# When does a magnetic field matter to a spin with two orientations?

Take an isolated spin $S=2$ with anisotropy $H=DS_z^2+E(S_x^2-S_y^2)$ and $D=-1.5$ meV. The negative $D$ puts the orientations $m=+2$ and $m=-2$ lowest, at equal energy. Two things can separate this pair: a field $B$ along $z$, and the rhombic term $E$. The figure shows the gap from diagonalizing the three coupled states $m=2,0,-2$. With $E=0.3$ meV the parameters roughly suit an iron atom on copper nitride; the smaller values of $E$ are for comparison.

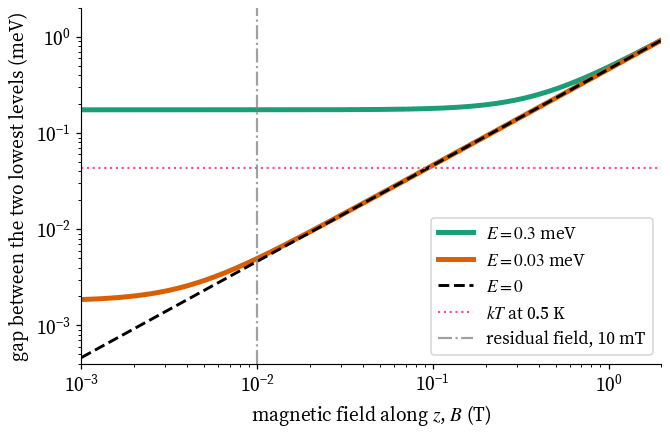

## Slope and plateau

Start with the dashed line. With $E=0$, the field moves the two orientations in opposite directions, so the gap is $4g\mu_BB$ (with $g=2$ and $\mu_B$ the Bohr magneton). On logarithmic axes this is a straight line of slope one.

Now let $B\to0$. The rhombic term changes $m$ by 2, so it joins $+2$ to $-2$ only through $m=0$, which lies $4|D|$ higher. The sum of the two orientations couples to $m=0$ with strength $2\sqrt3E$; for their difference the couplings cancel. Only the sum is pushed down, which opens a gap

$$\Delta\simeq\frac{(2\sqrt3E)^2}{4|D|}=\frac{3E^2}{|D|}.$$

The square sets the distance between the two plateaus: ten times less $E$ lowers the left end of the curve by about two decades.

The field mixes the sum with the difference, so the two effects combine in quadrature:

$$\text{gap}\simeq\sqrt{\Delta^2+(4g\mu_BB)^2}.$$

This makes each bend short. Extend the teal plateau to the right until it meets the dashed line. At that field both effects are equal, and the curve lies a factor $\sqrt2$ above the crossing point. The orange curve has its own such point about a hundred times lower in field, to the left of the grey line.

## What 10 mT does

Along the grey line the field alone gives $4g\mu_BB=0.0046$ meV.

- **Teal:** $\Delta\approx0.17$ meV. The field raises the gap by a fraction $\tfrac12(0.0046/0.17)^2\approx0.04\%$, which is negligible. The eigenstates remain nearly equal mixtures of both orientations.
- **Orange:** $\Delta\approx0.0018$ meV. Now $E$ is the correction: it raises the gap by only about 7% above the dashed line. Each eigenstate is mainly one orientation.

The dotted line adds the thermal scale. Teal stays above it at every field drawn, by a factor of four on the plateau, so at 0.5 K the lower state holds most of the population. Orange needs the field at which it crosses the dotted line just to reach a gap of $kT$; at 10 mT its two states are almost equally populated.

The orange plateau is also fragile. A fourth-order anisotropy $\tfrac C2(S_+^4+S_-^4)$ joins $\pm2$ directly and contributes about $24|C|$. Even $|C|=1$ µeV would exceed that plateau more than tenfold.